Dear colleague,

At a fixed equivalent thickness, the tunnelling exponent of a high-permittivity layer is stationary where the logarithmic slope of mass times barrier against permittivity equals $-2$. For a constant mass and an offset that follows $B=A/k-B_1$, the best permittivity is half of that at which the barrier vanishes, and the barrier left there is $B_1$. I derive both statements below, then carry them over to stacks with an interface layer, a dipole or a voltage drop, and finally apply them to a model Hf--Ti--O series.

\paragraph{Premises and conventions.}
Let $k$ be the relative static permittivity of the alloy layer and $t$ its physical thickness. The barrier $B$ is an energy, measured from the energy of the incident electron up to the conduction-band edge of the layer. The mass $m$ is the tunnelling mass in the layer. I treat $k$ as a continuous variable along the alloy series, so that $B$ and $m$ are smooth functions of $k$. The derivation rests on three premises.

First, the layer is judged at fixed capacitance per area. Its equivalent thickness $w$ is the thickness of a reference dielectric of permittivity $k_r$ that has the same capacitance per area:
\begin{equation}
\frac{\varepsilon_0 k}{t}=\frac{\varepsilon_0 k_r}{w}
\quad\Longrightarrow\quad
t=\frac{k\,w}{k_r}.
\label{eq:t}
\end{equation}

Second, the transmission probability is taken in the WKB form with a prefactor of one,
\begin{equation}
T=e^{-S},\qquad
S=2\int_0^t\kappa(x)\,dx,\qquad
\kappa=\frac{\sqrt{2mB}}{\hbar}.
\label{eq:wkb}
\end{equation}
Here $x$ is the depth in the layer. The barrier is flat at first, so $\kappa$ does not depend on $x$. A voltage drop across the layer is added later.

Third, the offset trend of the series is
\begin{equation}
B(k)=\frac{A}{k}-B_1,\qquad A>0,\quad B_1>0.
\label{eq:trend}
\end{equation}
Both $A$ and $B_1$ are energies. The barrier is positive for $0<k<k_0$, where
\begin{equation}
k_0=\frac{A}{B_1}
\label{eq:k0}
\end{equation}
is the permittivity at which it vanishes. All permittivities below lie in this interval.

\paragraph{The general condition.}
With a flat barrier, the integral in \eqref{eq:wkb} is $\kappa t$. Inserting the thickness from \eqref{eq:t} gives
\begin{equation}
S(k)=\frac{2w}{\hbar k_r}\,k\,\sqrt{2\,m(k)\,B(k)}.
\label{eq:S}
\end{equation}
A larger permittivity makes the layer thicker in proportion to $k$, while the barrier and the mass enter through a square root. The factor in front depends neither on $k$ nor on the alloy. Taking the logarithm and differentiating with respect to $\ln k$, I find
\begin{equation}
\frac{d\ln S}{d\ln k}=1+\frac12\,\frac{d\ln(mB)}{d\ln k}.
\label{eq:slope}
\end{equation}
Since $T=e^{-S}$ falls as $S$ rises, the least transmission belongs to the largest $S$. At a maximum inside the interval the left side of \eqref{eq:slope} is zero, hence
\begin{equation}
\frac{d\ln(mB)}{d\ln k}=-2 .
\label{eq:cond}
\end{equation}

Equation \eqref{eq:cond} by itself marks a stationary point. It marks a maximum of $S$ if the logarithmic slope of $mB$ passes through $-2$ from above as $k$ grows. In that case \eqref{eq:slope} is positive below the point and negative above it. You can read the condition as a balance: one percent more permittivity buys one percent more thickness, and this gain is cancelled when $mB$ drops by two percent, to first order in these changes.

\paragraph{Constant mass and the offset trend.}
For constant $m$ the slope in \eqref{eq:cond} is that of $B$ alone. From \eqref{eq:trend},
\begin{equation}
\frac{d\ln B}{d\ln k}
=\frac{k}{B}\left(-\frac{A}{k^2}\right)
=-\frac{A}{A-B_1k}
=-\frac{1}{1-k/k_0}.
\label{eq:el}
\end{equation}
This slope starts at $-1$ for $k\to0$ and decreases steadily without bound as $k\to k_0$. It therefore passes through $-2$ once, from above, and the stationary point is a maximum of $S$. Setting \eqref{eq:el} equal to $-2$ gives $1-k/k_0=1/2$, so
\begin{equation}
k_*=\frac{k_0}{2}=\frac{A}{2B_1},\qquad
B(k_*)=\frac{A}{k_*}-B_1=2B_1-B_1=B_1 .
\label{eq:opt}
\end{equation}
The best permittivity depends on neither the mass nor the equivalent thickness, because both stand in a factor common to all alloys of the series.

The same result follows without a derivative, and this route also gives the full shape of the curve. The square of $S$ is proportional to $k^2B$, and completing the square yields
\begin{equation}
k^2B=Ak-B_1k^2
=\frac{A^2}{4B_1}-B_1\,(k-k_*)^2 .
\label{eq:square}
\end{equation}
The last term is negative unless $k=k_*$, so the maximum is the highest point of the whole interval. Its value follows from \eqref{eq:S} with $k\sqrt{B}=A/(2\sqrt{B_1})$:
\begin{equation}
S_*=\frac{wA}{\hbar k_r}\sqrt{\frac{2m}{B_1}} .
\label{eq:Smax}
\end{equation}
With the relative deviation $\delta=(k-k_*)/k_*$, equation \eqref{eq:square} becomes
\begin{equation}
S(k)=S_*\sqrt{1-\delta^2},\qquad -1<\delta<1 .
\label{eq:ellipse}
\end{equation}
Plotted against $k$, the exponent is the upper half of an ellipse that meets the axis at $k=0$ and $k=k_0$. Two alloys with permittivities $k$ and $k_0-k$ have the same exponent: one is thin with a high barrier, the other thick with a low one.

\paragraph{How closely the composition must be met.}
Suppose you accept a transmission up to a factor $f>1$ above the minimum. By \eqref{eq:ellipse} the ratio of the transmission to its minimum is
\begin{equation}
\frac{T(k)}{T(k_*)}=\exp\!\left[S_*\left(1-\sqrt{1-\delta^2}\right)\right].
\label{eq:ratio}
\end{equation}
Setting this equal to $f$ and solving for $\delta$ gives the half-width of the permitted window,
\begin{equation}
\delta_f=\sqrt{1-\left(1-\frac{\ln f}{S_*}\right)^2},
\qquad \ln f<S_* .
\label{eq:window}
\end{equation}
The window is $k_*(1-\delta_f)\le k\le k_*(1+\delta_f)$. Since $S_*$ is proportional to $w$, the window narrows as the equivalent thickness grows at fixed $f$.

\paragraph{The limit of scaling.}
A prescribed transmission $T_t<1$ sets a lower bound on the equivalent thickness. No alloy of the series has an exponent above $S_*$, so the demand $S\ge\ln(1/T_t)$ can be met if and only if $S_*\ge\ln(1/T_t)$. With \eqref{eq:Smax} this reads
\begin{equation}
w\ge w_{\min}=\frac{\hbar k_r}{A}\sqrt{\frac{B_1}{2m}}\;\ln\frac{1}{T_t}.
\label{eq:wmin}
\end{equation}
The bound is reached at $k=k_*$. For another alloy of the same series, \eqref{eq:ellipse} shows that the required equivalent thickness is larger by the factor $1/\sqrt{1-\delta^2}$.

\paragraph{A mass that changes with permittivity.}
If your tunnelling data call for a mass that varies along the series, let it follow a power law $m=m_r(k/k_r)^p$ with $p>-1$. The mass then adds $p$ to the logarithmic slope, and \eqref{eq:cond} becomes
\begin{equation}
p-\frac{1}{1-k/k_0}=-2
\quad\Longrightarrow\quad
k=\frac{1+p}{2+p}\,k_0,\qquad
B=\frac{B_1}{1+p}.
\label{eq:mass}
\end{equation}
The left-hand expression decreases with $k$, so this is again a maximum of $S$. A mass that grows with $k$ moves the best alloy to a higher permittivity, and a mass that falls with $k$ moves it to a lower one. For $p=0$ the result returns to \eqref{eq:opt}.

\paragraph{Interface layer and dipole.}
Let an interface layer of fixed thickness, permittivity, barrier and mass lie in series with the alloy layer. Inverse capacitances add, so the equivalent thicknesses add as well: the total is $w_i+w$. Fixing the total therefore fixes $w$. The WKB exponents add too,
\begin{equation}
S_{\rm tot}(k)=S_i+S(k),
\label{eq:stack}
\end{equation}
and $S_i$ does not depend on $k$. The maximum of $S_{\rm tot}$ lies at the same $k_*$. The interface layer multiplies every transmission of the series by the common factor $e^{-S_i}$.

Now let a dipole at the interface lower the barrier of each alloy by the same energy $\eta$, with $\eta>-B_1$; a negative $\eta$ raises the barrier. The trend becomes $B=A/k-(B_1+\eta)$, which has the form of \eqref{eq:trend} with $B_1$ replaced by $B_1+\eta$. Hence
\begin{equation}
k_*(\eta)=\frac{A}{2(B_1+\eta)},\qquad
B\bigl(k_*(\eta)\bigr)=B_1+\eta .
\label{eq:dipole}
\end{equation}
A dipole that lowers all barriers thus shifts the best alloy to a smaller permittivity and leaves it with a barrier larger than $B_1$. If the dipole itself varies with composition, its variation belongs in $B(k)$, and the general condition \eqref{eq:cond} has to be solved anew.

\paragraph{From transmission to current.}
Incident electrons have a range of energies. Let $\epsilon$ be the energy of the motion normal to the layer, counted from the reference energy used for $B$, and let the transmission depend on $\epsilon$ alone. An electron at $\epsilon$ meets the barrier $B-\epsilon$, which is a lowering with $\eta=\epsilon$. If the supply function $F(\epsilon)\ge0$ does not depend on $k$ and differs from zero somewhere inside $0<\epsilon<\epsilon_M$, the current density is proportional to
\begin{equation}
J(k)=\int_0^{\epsilon_M}F(\epsilon)\,e^{-S(k,\epsilon)}\,d\epsilon,
\qquad \epsilon_M<B_1 .
\label{eq:J}
\end{equation}
I restrict $k$ to values below $A/(B_1+\epsilon_M)$, for which every electron still faces a barrier. The condition $\epsilon_M<B_1$ places $A/(2B_1)$ inside this range. By \eqref{eq:dipole} each exponent has its maximum at $A/[2(B_1+\epsilon)]$. Below the smallest of these positions all exponents rise with $k$ and the current falls. Above the largest all exponents fall and the current rises. The least current therefore lies in the interval
\begin{equation}
\frac{A}{2(B_1+\epsilon_M)}\le k\le\frac{A}{2B_1}.
\label{eq:bracket}
\end{equation}
For a supply concentrated near $\epsilon=0$ the interval closes on $k_*$.

\paragraph{A voltage drop across the layer.}
Let $D$ be the magnitude of the electric displacement, equal in all alloys compared, and let the layer contain no charge. The field is $D/(\varepsilon_0k)$, and the energy drop across the thickness \eqref{eq:t} is
\begin{equation}
U=q\,\frac{D}{\varepsilon_0k}\,\frac{kw}{k_r}=\frac{qDw}{\varepsilon_0k_r},
\label{eq:U}
\end{equation}
where $q$ is the elementary charge. The permittivity has cancelled, so $U$ is common to the series. For $U<B$ the electron passes a trapezoidal barrier that falls linearly from $B$ to $B-U$, and
\begin{equation}
S_U=\frac{2t\sqrt{2m}}{\hbar}\,\frac1U\int_0^U\!\sqrt{B-u}\;du
=\frac{4t\sqrt{2m}}{3\hbar U}\left[B^{3/2}-(B-U)^{3/2}\right].
\label{eq:trap}
\end{equation}
To see what this does to the optimum, I write $b=B-U/2$ for the barrier at mid-depth and expand the root about it. The deviation from $b$ has mean zero and mean square $U^2/12$, so
\begin{equation}
S_U=\frac{2t\sqrt{2mb}}{\hbar}\left[1-\frac{U^2}{96\,b^2}+O(U^4)\right].
\label{eq:mid}
\end{equation}
To first order in $U$ the drop acts as a lowering with $\eta=U/2$. The curvature of $\ln S$ at $k_*$ is $-1/k_*^2$ by \eqref{eq:ellipse}, which is not zero, so the term in $U^2$ moves the maximum by an amount of order $U^2$. Hence
\begin{equation}
k_*(U)=\frac{A}{2B_1+U}+O(U^2).
\label{eq:kU}
\end{equation}
A small voltage drop favours a somewhat smaller permittivity than the flat barrier does.

\paragraph{Fitting the trend to your offsets.}
The trend \eqref{eq:trend} is a straight line in $u=1/k$. From $n$ pairs $(u_i,B_i)$ with at least two different $u_i$, I determine its two constants by minimising
\begin{equation}
Q=\sum_{i=1}^n\left(B_i-Au_i+B_1\right)^2 .
\label{eq:Q}
\end{equation}
The derivative with respect to $B_1$ vanishes when $B_1=A\bar u-\bar B$, where bars denote means over the readings. Inserting this leaves a sum of squares of $(B_i-\bar B)-A(u_i-\bar u)$, and its derivative with respect to $A$ vanishes for
\begin{equation}
A=\frac{\sum_i(u_i-\bar u)(B_i-\bar B)}{\sum_i(u_i-\bar u)^2},
\qquad B_1=A\bar u-\bar B .
\label{eq:fit}
\end{equation}
Since $Q$ is a quadratic form with a positive second derivative in each of these two steps, the stationary point is its minimum.

\paragraph{Illustration: a model Hf--Ti--O series.}
Let $x$ be the titanium fraction of the metal atoms. For the model series I assume the permittivity $k(x)=20+60\,x$ and the four barrier readings in the table. They are assumed data, and the results below are those of the model. The last column is the line fitted with \eqref{eq:fit}.

\begin{center}
\begin{tabular}{cccc}
$x$ & $k$ & $B$ assumed (eV) & $B$ fitted (eV)\\
\hline
0 & 20 & 1.52 & 1.51\\
0.1 & 26 & 1.03 & 1.04\\
0.3 & 38 & 0.56 & 0.55\\
0.5 & 50 & 0.29 & 0.29
\end{tabular}
\end{center}

The fit gives $A=40.7$ eV and $B_1=0.521$ eV. The barrier of the fitted line vanishes at $k_0=78.1$. By \eqref{eq:opt} the best permittivity is
\begin{equation}
k_*=\frac{A}{2B_1}=39.0,
\end{equation}
which lies within the range of the readings and corresponds to $x=0.317$. The barrier left at this composition is $B_1$.

For the exponent I take an equivalent thickness $w=0.5$ nm of the alloy layer, an assumed reference permittivity $k_r=3.9$, and an assumed constant mass of 0.2 free-electron masses. The barrier is flat. The physical thickness at the optimum is 5.01 nm, and \eqref{eq:Smax} gives $S_*=16.6$. The titanium-free end of the fitted line has $S=14.5$ at the same $w$. Its transmission is therefore larger than the minimum by a factor of 8.19.

The plot below shows the exponent $S$ against $k$ for the fitted line, with $w=0.5$ nm, $k_r=3.9$ and the mass of 0.2 free-electron masses held fixed; the points use the four barrier readings directly. The curve is flat around its maximum at $k_*$ and falls steeply towards both ends of the interval, where either the thickness or the barrier vanishes.

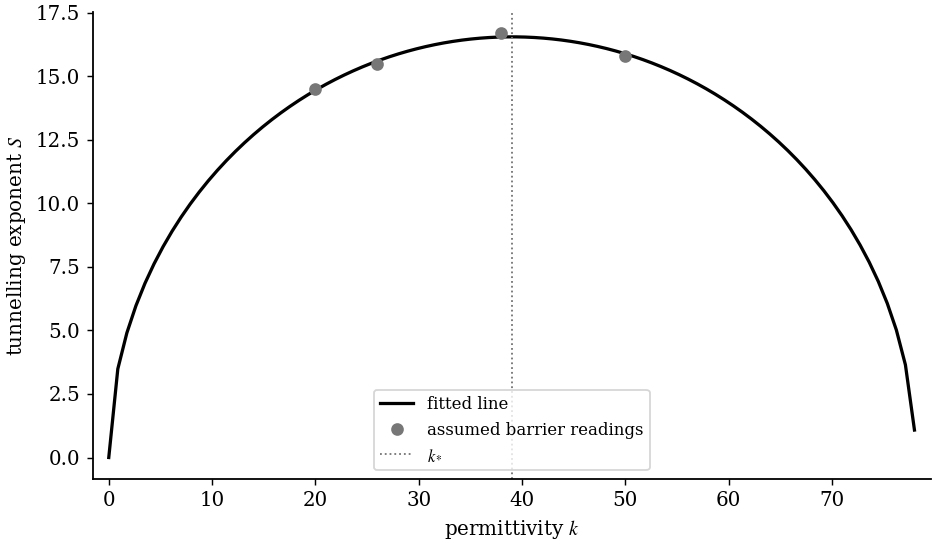

If a factor $f=1.5$ above the minimum is acceptable, \eqref{eq:window} gives $\delta_f=0.220$. The permitted permittivities run from 30.5 to 47.6, or in composition from $x=0.174$ to $x=0.460$, within the fitted range.

For a prescribed transmission of 10⁻⁶, the bound \eqref{eq:wmin} is $w_{\min}=0.417$ nm at the best composition. The titanium-free end needs 0.478 nm for the same transmission. In this model, the choice of composition therefore lowers the required equivalent thickness by 0.0607 nm.